# Appendix: Energy range and attempt rate from logarithmic deactivation of antimony in strained silicon

## A.1 Problem

A strained silicon layer holds antimony that was activated beyond its stable level. Pieces of the layer are reheated at 550 °C or 650 °C for a time $t$, and the sheet density $n$ of active antimony is then read. The values below are made for this exercise and rounded to three decimals.

| $t$ (s) | $n$ at 550 °C (nm⁻²) | $n$ at 650 °C (nm⁻²) |
|---:|---:|---:|
| 10 | 1.696 | 1.424 |
| 60 | 1.569 | 1.297 |
| 300 | 1.471 | 1.176 |
| 1800 | 1.349 | 1.036 |
| 7200 | 1.252 | 0.940 |

Before reheating the density is $n_0=$ 2.000 nm⁻². The stable part, taken as equal at both temperatures, is $n_s=$ 0.500 nm⁻². The standard errors, also set for the exercise, are:

- 0.004 nm⁻² for each tabulated reading;
- 0.010 nm⁻² for each of $n_0$ and $n_s$;
- 1 K for each hold temperature, shared by the five readings taken at it.

All these errors are independent of one another.

The model has four premises. Each metastable antimony atom deactivates by a first-order step with rate $f e^{-E/kT}$. The energies $E$ are spread uniformly from $E_{\min}$ to $E_{\max}$. The attempt rate $f$, the energy range and the strain are the same in all pieces and at both temperatures. Each piece is at its hold temperature from $t=0$, and no atom is reactivated.

Find $E_{\min}$, $E_{\max}$ and $f$ with their standard errors. Then predict $n$ after 3600 s at 600 °C.

## A.2 The decay law

Write $\theta=kT$, $D=E_{\max}-E_{\min}$ and $M=n_0-n_s$. The surviving metastable fraction is

$$S(t)=\frac{n(t)-n_s}{M}=\frac1D\int_{E_{\min}}^{E_{\max}}\exp\!\left(-ft\,e^{-E/\theta}\right)dE .$$

The substitution $v=ft\,e^{-E/\theta}$ gives $dE=-\theta\,dv/v$. With

$$u_1=ft\,e^{-E_{\min}/\theta},\qquad u_2=ft\,e^{-E_{\max}/\theta},\qquad J(u)=\int_u^\infty\frac{e^{-v}}{v}\,dv,$$

the fraction becomes

$$S=\frac{\theta}{D}\,[J(u_2)-J(u_1)].$$

To expand $J$ at small argument, integrate by parts and use $\gamma=-\int_0^\infty e^{-v}\ln v\,dv$, which is Euler's constant, 0.5772:

$$J(u)=-e^{-u}\ln u-\gamma-\int_0^u e^{-v}\ln v\,dv .$$

A second integration by parts, with $1-e^{-v}$ as the antiderivative of $e^{-v}$, turns the last integral into $(1-e^{-u})\ln u-K(u)$, where

$$K(u)=\int_0^u\frac{1-e^{-v}}{v}\,dv .$$

Hence $J(u)=-\gamma-\ln u+K(u)$. Inserting this for $u_2$ gives

$$S=1-\frac{\theta(\ln ft+\gamma)-E_{\min}}{D}+\frac{\theta}{D}\,[K(u_2)-J(u_1)] .$$

Since $1-e^{-v}\le v$, the term $K(u_2)$ lies between 0 and $u_2$. Since $1/v\le1/u_1$ in the integral for $J(u_1)$, that term lies between 0 and $e^{-u_1}/u_1$. For $u_1\gg1$ and $u_2\ll1$ the bracket drops out, which leaves the logarithmic law

$$S=1-\frac{\theta(\ln ft+\gamma)-E_{\min}}{D}.$$

The error made by dropping it is at most $(\theta/D)\max(u_2,\,e^{-u_1}/u_1)$. This bound is evaluated in A.5, once the parameters are known.

## A.3 Why two temperatures are needed

At one temperature, the replacement

$$E_{\min}\to E_{\min}+\epsilon,\qquad E_{\max}\to E_{\max}+\epsilon,\qquad \ln f\to\ln f+\epsilon/\theta$$

leaves $u_1$, $u_2$ and $D$ unchanged. The full integral for $S(t)$ is therefore unchanged at every time. An isothermal series cannot separate the position of the energy range from the attempt rate, however accurate its readings are. At a second temperature the same shift $\epsilon$ would need a different change of $\ln f$, so the two series together remove the ambiguity.

## A.4 Least-squares solution

Let $j=1,2$ label the lower and the higher temperature, and let $i=1,\dots,m$ label the times, with $m=5$. Set $t_0=1$ s, $L_i=\ln(t_i/t_0)$, $\bar L$ for the mean of the $L_i$, and $\ell_i=L_i-\bar L$. The logarithmic law then reads

$$S_{ij}=a-\theta_j\,(g+b\,\ell_i),$$

$$b=\frac1D,\qquad a=\frac{E_{\max}}{D},\qquad g=\frac{\ln(ft_0)+\gamma+\bar L}{D}.$$

It is linear in $a$, $b$ and $g$. All readings have the same standard error, so the unweighted sum of squared deviations is minimised. Let $\bar S_j$ be the mean fraction at temperature $j$. Because $\sum_i\ell_i=0$, the sum splits into two parts:

$$m\sum_j(\bar S_j-a+\theta_jg)^2+\sum_{ij}(S_{ij}-\bar S_j+\theta_jb\,\ell_i)^2 .$$

The first part contains two parameters and two means, so it can be made zero:

$$g=\frac{\bar S_1-\bar S_2}{\theta_2-\theta_1},\qquad a=\bar S_1+\theta_1g .$$

The second part contains $b$ alone. With $Q=\sum_i\ell_i^2$ and the measured slopes $B_j=-\sum_i\ell_iS_{ij}/Q$, its minimum is at

$$b=\frac{\theta_1B_1+\theta_2B_2}{\theta_1^2+\theta_2^2}.$$

The parameters follow:

$$D=\frac1b,\quad E_{\max}=\frac ab,\quad E_{\min}=\frac{a-1}b,\quad \ln(ft_0)=\frac gb-\bar L-\gamma .$$

The times give $\bar L=$ 5.696 and $Q=$ 27.47. The other intermediate values are:

| Quantity | 550 °C | 650 °C |
|---|---:|---:|
| $\theta_j$ (meV) | 70.93 | 79.55 |
| $\bar S_j$ | 0.6449 | 0.4497 |
| $B_j$ | 0.04460 | 0.04949 |

From these, $b=$ 0.6251 eV⁻¹, $g=$ 22.65 eV⁻¹ and $a=$ 2.252. The inferred parameters are

- $E_{\min}=$ 2.00 eV,
- $E_{\max}=$ 3.60 eV,
- $\ln(ft_0)=$ 30.0, that is $f=$ 1.0 × 10¹³ s⁻¹.

## A.5 Checks on the fit

**Width from each series.** Each series alone gives a width $D_j=\theta_j/B_j$: 1.59 eV at the lower temperature and 1.61 eV at the higher one. The standard error of a slope is $\sigma_S/\sqrt Q$, where $\sigma_S$ is the reading error divided by $M$. The standard error of the difference $D_1-D_2$ due to the readings is then 0.025 eV, and the two widths agree within it.

**Residuals.** The sum of squared residuals divided by $\sigma_S^2$ is 7.4. Ten readings and three fitted parameters give an expected value of 7. For normally distributed errors its standard deviation is $\sqrt{14}$, and the value found lies within that distance of 7.

**Limits of the law.** Both $u_1$ and $u_2$ grow with time and with temperature. The smallest $u_1$ thus belongs to the first reading at 550 °C, and with the fitted parameters it is 57. The largest $u_2$ belongs to the last reading at 650 °C and is 0.0016. The bound of A.2 then limits the error of the logarithmic law to 8.0 × 10⁻⁵ in $S$. This is less than a tenth of $\sigma_S=$ 0.0027.

## A.6 How errors carry through

Small changes of $a$, $b$ and $g$ change the parameters by

$$\delta D=-D^2\,\delta b,\qquad \delta E_{\max}=\frac{\delta a-E_{\max}\,\delta b}{b},\qquad \delta E_{\min}=\frac{\delta a-E_{\min}\,\delta b}{b},$$

$$\delta\ln f=\frac1b\left(\delta g-\frac gb\,\delta b\right).$$

Each source of error enters through its own $\delta a$, $\delta b$ and $\delta g$.

### Readings

The means $\bar S_j$ have variance $\sigma_S^2/m$. They are uncorrelated with the slopes, because $\sum_i\ell_i=0$. With $\Delta=\theta_2-\theta_1$ and $\Theta^2=\theta_1^2+\theta_2^2$,

$$\sigma_b^2=\frac{\sigma_S^2}{Q\,\Theta^2},\qquad \sigma_g^2=\frac{2\sigma_S^2}{m\Delta^2},\qquad \sigma_a^2=\frac{\sigma_S^2\,\Theta^2}{m\Delta^2}.$$

The last expression follows from $a=(\theta_2\bar S_1-\theta_1\bar S_2)/\Delta$. Since $b$ is uncorrelated with $a$ and $g$, the two terms in each parameter change add in quadrature.

### Reference densities

A wrong $n_0$ or $n_s$ replaces every $S_{ij}$ by $pS_{ij}+q$ with common constants $p$ and $q$. The fit is linear, so $a\to pa+q$, $b\to pb$ and $g\to pg$. The ratio $g/b$, and with it $f$, does not change. For the energies,

$$D\to\frac Dp,\qquad E_{\max}\to E_{\max}+\frac qp\,D,\qquad E_{\min}\to E_{\max}-\frac{1-q}{p}\,D .$$

An error $\delta n_0$ gives $q=0$ and $p=M/(M+\delta n_0)$. It leaves $E_{\max}$ in place and moves $E_{\min}$ by $-D\,\delta n_0/M$. An error $\delta n_s$ gives $p=M/(M-\delta n_s)$ and $q=1-p$. It leaves $E_{\min}$ in place and moves $E_{\max}$ by $-D\,\delta n_s/M$.

### Temperatures

Differentiation of the formulas in A.4 at fixed readings gives

$$\frac{\partial b}{\partial\theta_j}=\frac{B_j-2b\theta_j}{\Theta^2},\qquad \frac{\partial g}{\partial\theta_1}=-\frac{\partial g}{\partial\theta_2}=\frac g\Delta,$$

$$\frac{\partial a}{\partial\theta_1}=\frac{\theta_2\,g}{\Delta},\qquad \frac{\partial a}{\partial\theta_2}=-\frac{\theta_1\,g}{\Delta}.$$

For each temperature these are multiplied by $\delta\theta_j=k\,\delta T_j$ and inserted in the parameter changes. The results for the two temperatures are then added in quadrature.

### Error budget

| Source | $D$ (eV) | $E_{\min}$ (eV) | $E_{\max}$ (eV) | $\ln f$ |
|---|---:|---:|---:|---:|
| Readings | 0.012 | 0.028 | 0.036 | 0.42 |
| $n_0$ | 0.011 | 0.011 | 0 | 0 |
| $n_s$ | 0.011 | 0 | 0.011 | 0 |
| Temperatures | 0.0013 | 0.039 | 0.039 | 0.51 |
| Total | 0.019 | 0.049 | 0.054 | 0.66 |

The total for $\ln f$ corresponds to a factor of 1.9 in $f$. Here the temperatures contribute more than the readings do. The part of either contribution that comes from $\delta g$ is proportional to $1/\Delta$ at given $g$, so a wider gap between the hold temperatures reduces it.

## A.7 Correlation and prediction

The errors of $E_{\max}$ and $\ln f$ are not independent. For the readings, the expressions for $a$ and $g$ in terms of the means give

$$\operatorname{cov}(a,g)=\frac{\sigma_S^2\,(\theta_1+\theta_2)}{m\Delta^2},$$

$$\operatorname{cov}(E_{\max},\ln f)=\frac1{b^2}\left[\operatorname{cov}(a,g)+E_{\max}\,\frac gb\,\sigma_b^2\right].$$

Both terms are positive. The correlation coefficient is 0.990: an overestimated attempt rate goes with an overestimated upper energy, and the two errors largely compensate in $S$.

A prediction must therefore be made from $a$, $b$ and $g$ together. At temperature $T$ and time $t$, with $\theta=kT$ and $\ell=\ln(t/t_0)-\bar L$,

$$S=\frac{(\theta_2-\theta)\bar S_1+(\theta-\theta_1)\bar S_2}{\Delta}-\theta b\,\ell,$$

$$\sigma^2=\sigma_S^2\left[\frac{(\theta_2-\theta)^2+(\theta-\theta_1)^2}{m\Delta^2}+\frac{\theta^2\ell^2}{Q\,\Theta^2}\right].$$

For 3600 s at 600 °C this gives $S=$ 0.430 with a standard error of 0.0012 from the readings. An error of $\ln f$ taken alone, with the energies held fixed, would give $(\theta/D)\,\delta\ln f=$ 0.020 instead.

The predicted sheet density is $n=n_s+MS=$ 1.145 nm⁻², with a standard error of 0.0018 nm⁻² from the readings. Errors of $n_0$ and $n_s$ do not enter it. They act on the measured and the predicted fractions by the same linear map, which is undone when $S$ is converted back to $n$.

The predicted line for 600 °C runs between the two fitted lines at all times shown. All three lines give $n$ from the logarithmic law on a logarithmic time axis, with the same fitted $a$, $b$ and $g$ and with $n_0$ and $n_s$ fixed at their given values. The tabulated readings and the predicted density at 3600 s are marked.

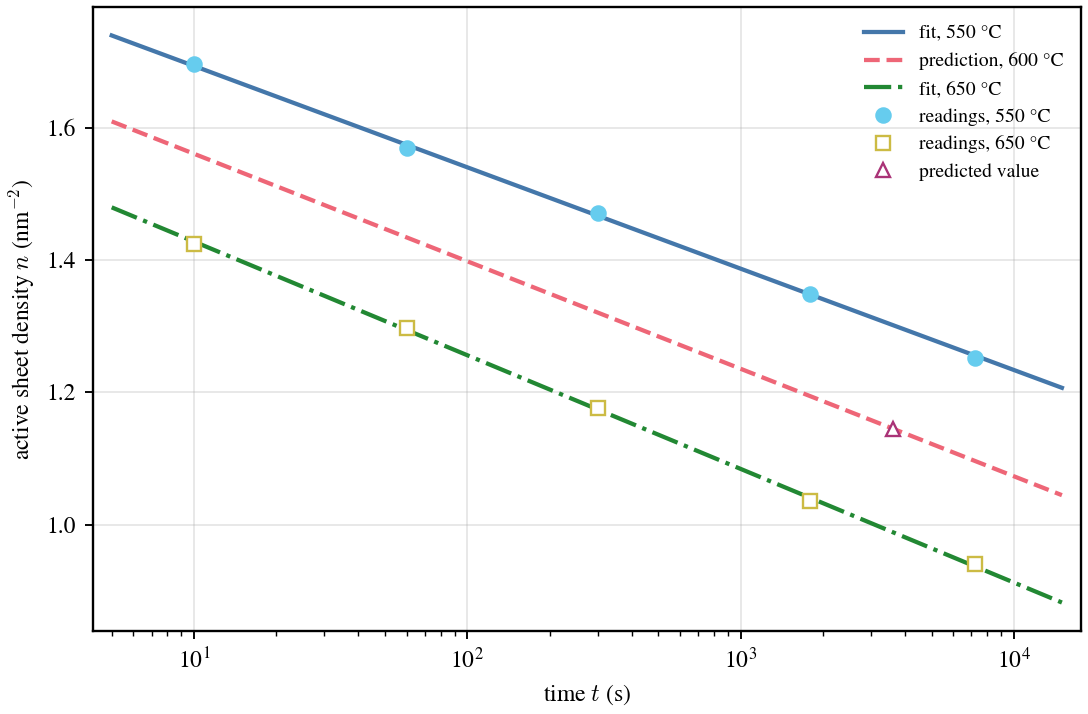

